EVAPORATION OF AN INJECTED PRECURSOR DROPLET: SOLUTION KEY

QUESTION (25 marks)

A spherical droplet of a liquid precursor, with initial diameter d₀, evaporates in a carrier gas that is at rest relative to the droplet far from its surface. The mass fraction of precursor vapour is Yₛ in the gas at the surface and Y∞ far away.

(a) Derive the differential equation that links the vapour mass fraction to the evaporation rate. [5]
(b) Solve it for the evaporation rate and the vapour profile. [5]
(c) Show that d² = d₀² − Kt, and find K and the lifetime. [4]
(d) Find the law for the remaining mass, and compare the storage term left out of the gas balance with the convective term kept in it. [5]
(e) Evaluate the results for a model triethylborate droplet in the vaporiser of a glass-deposition reactor. [6]

PREMISES AND CONVENTIONS

The distance r is measured from the droplet centre. The droplet has radius a and diameter d = 2a. Fluxes are masses per area and time, positive outwards. The total mass flux in the gas is n, and ṁ is the mass evaporated per unit time, a positive quantity for an evaporating droplet. The symbol ln denotes the natural logarithm.

P1. The droplet is a sphere of pure liquid with constant density ρₗ. It is isolated in an unbounded gas, and all fields depend on r and time alone.

P2. The gas contains two components: vapour with mass fraction Y and carrier with mass fraction 1 − Y. Diffusion follows Fick's law in its mass form, so the diffusive vapour flux is −ρ_g D ∂Y/∂r. The product Γ = ρ_g D is constant in space and time. The density ρ_g and the diffusivity D may vary separately.

P3. The carrier does not dissolve in the liquid, and there is no reaction or condensation in the gas.

P4. The gas is quasi-steady. At each instant its fields obey the steady balances for a surface at rest at the current radius a.

P5. Yₛ and Y∞ are constant in time from the start, with 0 ≤ Y∞ < Yₛ < 1.

P6. The droplet loses mass by evaporation alone.

(a) THE GAS BALANCES [5 marks]

Step 1: total mass. In a steady gas without sources, the same mass per unit time crosses every sphere around the droplet. This mass flow equals the evaporation rate:

4πr² n = ṁ, so n = ṁ/(4πr²). (1)

The flux n falls to zero at large r, in agreement with a gas at rest far away. Near the droplet there is an outward flow, which the evaporation itself produces.

Step 2: carrier. The carrier is swept along by the total flux and also diffuses. Its mass fraction is 1 − Y, so its flux is

n_c = (1 − Y)n − Γ d(1 − Y)/dr = (1 − Y)n + Γ dY/dr.

The steady carrier balance makes r² n_c independent of r. By P3 no carrier crosses the surface at r = a, where the constant is therefore zero. Hence n_c = 0 at every r ≥ a:

(1 − Y)n = −Γ dY/dr. (2)

The outward sweep of carrier is balanced by its inward diffusion.

Step 3: insertion. Equation (1) in equation (2) gives the required equation:

(1 − Y) ṁ/(4πr²) = −Γ dY/dr. (3)

Check by the vapour balance. The vapour flux is Yn − Γ dY/dr. Since the carrier flux vanishes, the vapour carries the whole mass flux, and Yn − Γ dY/dr = n. Rearrangement returns equation (2).

Marks: 1 for the total balance, 2 for the carrier flux with both of its parts, 1 for the zero carrier flux with its reason, 1 for equation (3).

(b) EVAPORATION RATE AND VAPOUR PROFILE [5 marks]

Step 4: separation. Let w = 1 − Y be the carrier mass fraction. Then dw/dr = −dY/dr, and equation (3) becomes

dw/dr = [ṁ/(4πΓr²)] w. (4)

This equation is linear and homogeneous, and w(a) = 1 − Yₛ is positive. Its solution is w(a) times an exponential, so w remains positive for all r ≥ a. Division by w is therefore allowed:

dw/w = [ṁ/(4πΓ)] dr/r².

Step 5: integration from the surface to infinity. On the left, w runs from 1 − Yₛ to 1 − Y∞. On the right, the integral of dr/r² from a to infinity is 1/a. At a fixed instant ṁ does not depend on r and stands outside the integral. Thus

ln[(1 − Y∞)/(1 − Yₛ)] = ṁ/(4πΓa). (5)

Step 6: transfer number. Define

B = (Yₛ − Y∞)/(1 − Yₛ). (6)

Then 1 + B = (1 − Yₛ + Yₛ − Y∞)/(1 − Yₛ) = (1 − Y∞)/(1 − Yₛ), which is the argument of the logarithm in (5). With the abbreviation L = ln(1 + B), the evaporation rate is

ṁ = 4πaΓL = 2πdΓ ln(1 + B). (7)

P5 makes B positive, so L and ṁ are positive too. The rate is proportional to the diameter. The surface area grows as d², while the flux at the surface, n(a) = ΓL/a, falls as 1/d.

Step 7: profile. Integration of (4) from r to infinity gives ln[(1 − Y∞)/w(r)] = ṁ/(4πΓr) = La/r. Hence

Y(r) = 1 − (1 − Y∞) exp(−La/r). (8)

At r = a the exponential equals 1/(1 + B) = (1 − Yₛ)/(1 − Y∞), which gives Y = Yₛ. As r tends to infinity the exponential tends to 1, which gives Y = Y∞. Both boundary values are met.

Step 8: contribution of the outward flow. If the convective part Yn is struck out of the vapour flux, the balance reads ṁ′ = −4πr²Γ dY/dr. Its integration between the same boundary values gives ṁ′ = 4πaΓ(Yₛ − Y∞). The ratio of the full rate to this one is

ṁ/ṁ′ = L/(Yₛ − Y∞). (9)

Since L is the integral of dY/(1 − Y) from Y∞ to Yₛ, and since the integrand exceeds 1 for Y > 0, the ratio is greater than 1. The outward flow raises the evaporation rate at fixed Yₛ and Y∞.

Marks: 2 for the separated integral with correct limits, 1 for B, 1 for equation (7), 1 for equation (8).

(c) THE d² LAW AND THE LIFETIME [4 marks]

Step 9: liquid balance. The droplet mass is m = πρₗd³/6. By P6 it decreases at the rate ṁ:

d(πρₗd³/6)/dt = −2πdΓL.

With constant ρₗ the left side is (π/2)ρₗd² (dd/dt). For d > 0, division by (π/2)ρₗd gives

d (dd/dt) = −4ΓL/ρₗ. (10)

Step 10: integration. The time derivative of d² is 2d(dd/dt), so equation (10) becomes

d(d²)/dt = −8ΓL/ρₗ.

Every quantity on the right is constant by P1, P2 and P5. Integration from d = d₀ at t = 0 yields the required law:

d² = d₀² − Kt, with K = 8(ρ_g D/ρₗ) ln(1 + B). (11)

Step 11: lifetime. The diameter reaches zero when Kt = d₀², so

τ = d₀²/K = ρₗd₀²/[8ρ_g D ln(1 + B)]. (12)

Equation (11) holds for 0 ≤ t ≤ τ. Doubling the initial diameter multiplies the lifetime by four.

Written for the radius, the law is a² = a₀² − (K/4)t. A candidate who works with radii should therefore obtain the coefficient 2ΓL/ρₗ in place of 8ΓL/ρₗ.

Step 12: vapour already in the gas. With L = ln(1 − Y∞) − ln(1 − Yₛ), differentiation at fixed Yₛ gives

∂K/∂Y∞ = −8Γ/[ρₗ(1 − Y∞)]. (13)

The derivative is negative: vapour in the surrounding gas lowers K and lengthens the life of the droplet. As Y∞ approaches Yₛ, L and K tend to zero and the lifetime grows without bound.

Marks: 1 for the liquid balance, 1 for equation (10), 1 for K with the factor 8, 1 for the lifetime.

(d) REMAINING MASS AND THE STORAGE TERM [5 marks]

Step 13: remaining mass. Equation (11) can be written d/d₀ = (1 − t/τ)^(1/2). Since the mass is proportional to d³,

m/m₀ = (1 − t/τ)^(3/2). (14)

Half of the mass has gone when (1 − t/τ)^(3/2) = 1/2, hence at

t½ = [1 − 2^(−2/3)] τ = 0.370 τ. (15)

The slope of (14) at t = 0 is −3/(2τ). The initial mass divided by the initial rate is therefore m₀/ṁ₀ = 2τ/3. This quotient is shorter than the lifetime because the rate falls with the diameter.

Step 14: unsteady vapour equation. Without P4, the balances of total mass and vapour are

∂ρ_g/∂t + (1/r²) ∂(r²n)/∂r = 0,

∂(ρ_g Y)/∂t + (1/r²) ∂[r²(Yn − Γ ∂Y/∂r)]/∂r = 0.

Subtracting Y times the first from the second leaves

ρ_g ∂Y/∂t + n ∂Y/∂r = (1/r²) ∂(r²Γ ∂Y/∂r)/∂r. (16)

The first term is storage, and the second is convection. P4 drops the first.

Step 15: ratio of the two terms. Both are now evaluated on the quasi-steady solution. Let E = exp(−La/r). In equation (8) time enters through a, so

∂Y/∂t = (1 − Y∞)(L/r)E (da/dt),

∂Y/∂r = −(1 − Y∞)(La/r²)E.

Equation (10) with d = 2a gives da/dt = −ΓL/(ρₗa), and equations (1) and (7) give n = ΓLa/r². The two terms are therefore

storage: ρ_g ∂Y/∂t = −(1 − Y∞)E ρ_g ΓL²/(ρₗar),

convection: n ∂Y/∂r = −(1 − Y∞)E ΓL²a²/r⁴.

Their ratio is

S(r) = [ρ_g(r)/ρₗ] (r/a)³. (17)

At the surface, S equals the ratio of gas density to liquid density. Far away the gas density tends to a nonzero constant, while (r/a)³ grows without bound, so S exceeds 1 beyond some radius. The quasi-steady state thus remains a premise of the d² law and does not follow from the solution.

Step 16: motion of the surface. The same density ratio appears in the mass balance at a moving surface. Relative to that surface, the liquid supplies the flux −ρₗ da/dt and the gas removes n(a) − ρ_g da/dt. Their equality gives

n(a) = −ρₗ(da/dt)[1 − ρ_g(a)/ρₗ].

Treating the surface as fixed, as P4 states, replaces the square bracket by 1. The relative change in the bracketed factor is measured by S(a).

Marks: 1 for equation (14), 1 for the half-mass time, 2 for equation (17), 1 for its reading at the surface and far away.

(e) NUMERICAL ILLUSTRATION [6 marks]

The model droplet has an initial diameter of 5 µm and the molecular mass of triethylborate, B(OC₂H₅)₃, which is 145.99 amu. The carrier is nitrogen with molecular mass 28.01 amu at a total pressure of 100 kPa. Vapour from other droplets gives the surrounding gas a mass fraction Y∞ = 0.05.

The remaining properties are assumed parameters of the model:

liquid density ρₗ = 850 kg/m³ (assumed)
product ρ_g D = 10⁻⁵ kg/(m s) (assumed)
vapour mole fraction at the surface xₛ = 0.1 (assumed)
surface temperature Tₛ = 330 K (assumed)

The results belong to this model and are not measured properties of triethylborate.

Surface mass fraction. In a mixture with vapour mole fraction xₛ, the mean molecular mass is M = xₛm_v + (1 − xₛ)m_c, where m_v and m_c are the molecular masses of vapour and carrier. The vapour part of the mass is

Yₛ = xₛm_v/M = 0.367.

Transfer number. Equation (6) gives

B = (Yₛ − Y∞)/(1 − Yₛ) = 0.500, and L = ln(1 + B) = 0.406.

By equation (9), the outward flow multiplies the evaporation rate by 1.28.

Step 8 is illustrated by the evaporation rate in units of 4πaΓ, plotted against Yₛ with and without the outward flow at fixed Y∞ = 0.05. The two curves lie close together when Yₛ is only slightly above Y∞, and they separate more and more as Yₛ rises. The vertical line marks Yₛ of the model droplet.

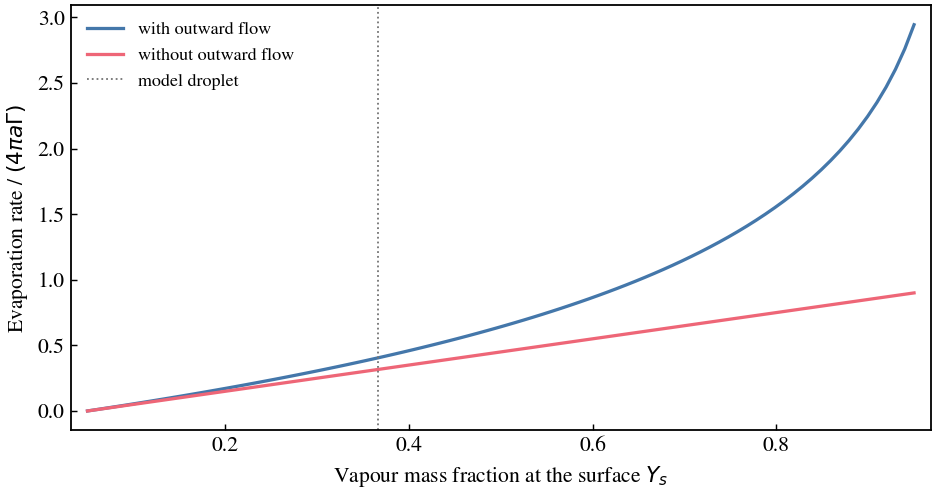

Evaporation constant and lifetime. Equations (11) and (12) give

K = 8(ρ_g D/ρₗ)L = 3.82 × 10⁻⁸ m²/s,

τ = d₀²/K = 0.655 ms.

Course of the evaporation. Equations (11) and (14) give these values:

Time (ms) | Diameter (µm) | Remaining mass (%)
0 | 5 | 100
0.164 | 4.33 | 65.0
0.327 | 3.54 | 35.4
0.491 | 2.50 | 12.5
0.655 | 0 | 0

Half of the mass has evaporated after 0.242 ms.

Check through the mass. The initial droplet mass is m₀ = πρₗd₀³/6 = 5.56 × 10⁻¹⁴ kg. The initial rate from equation (7) is ṁ₀ = 1.27 × 10⁻¹⁰ kg/s. Their quotient is 0.437 ms, and 3/2 times this quotient returns the lifetime τ, as Step 13 requires.

Storage term at the surface. For an ideal gas the density at the surface is ρ_g(a) = pM/(k_B Tₛ) = 1.45 kg/m³, where M is a mass per molecule and k_B is the Boltzmann constant. Equation (17) then gives S(a) = 0.00171.

Length of the vaporiser. Let the droplet move with the gas at the uniform speed U = 2 m/s. In the frame that moves with them, the gas far from the droplet is at rest, so the derivation applies unchanged. The droplet travels

Uτ = 1.31 mm

before it disappears. A vaporiser of length ℓ = 50 mm provides the time ℓ/U = 25 ms. Under the same surface and ambient conditions, the largest initial diameter that evaporates completely within this length follows from d² = Kℓ/U:

d_max = (Kℓ/U)^(1/2) = 30.9 µm.

The droplet of 5 µm lies below this limit and evaporates completely inside the model vaporiser.

Marks: 1 for Yₛ, 1 for B, 1 for K, 1 for τ, 1 for the check through the mass, 1 for the comparison with the vaporiser length.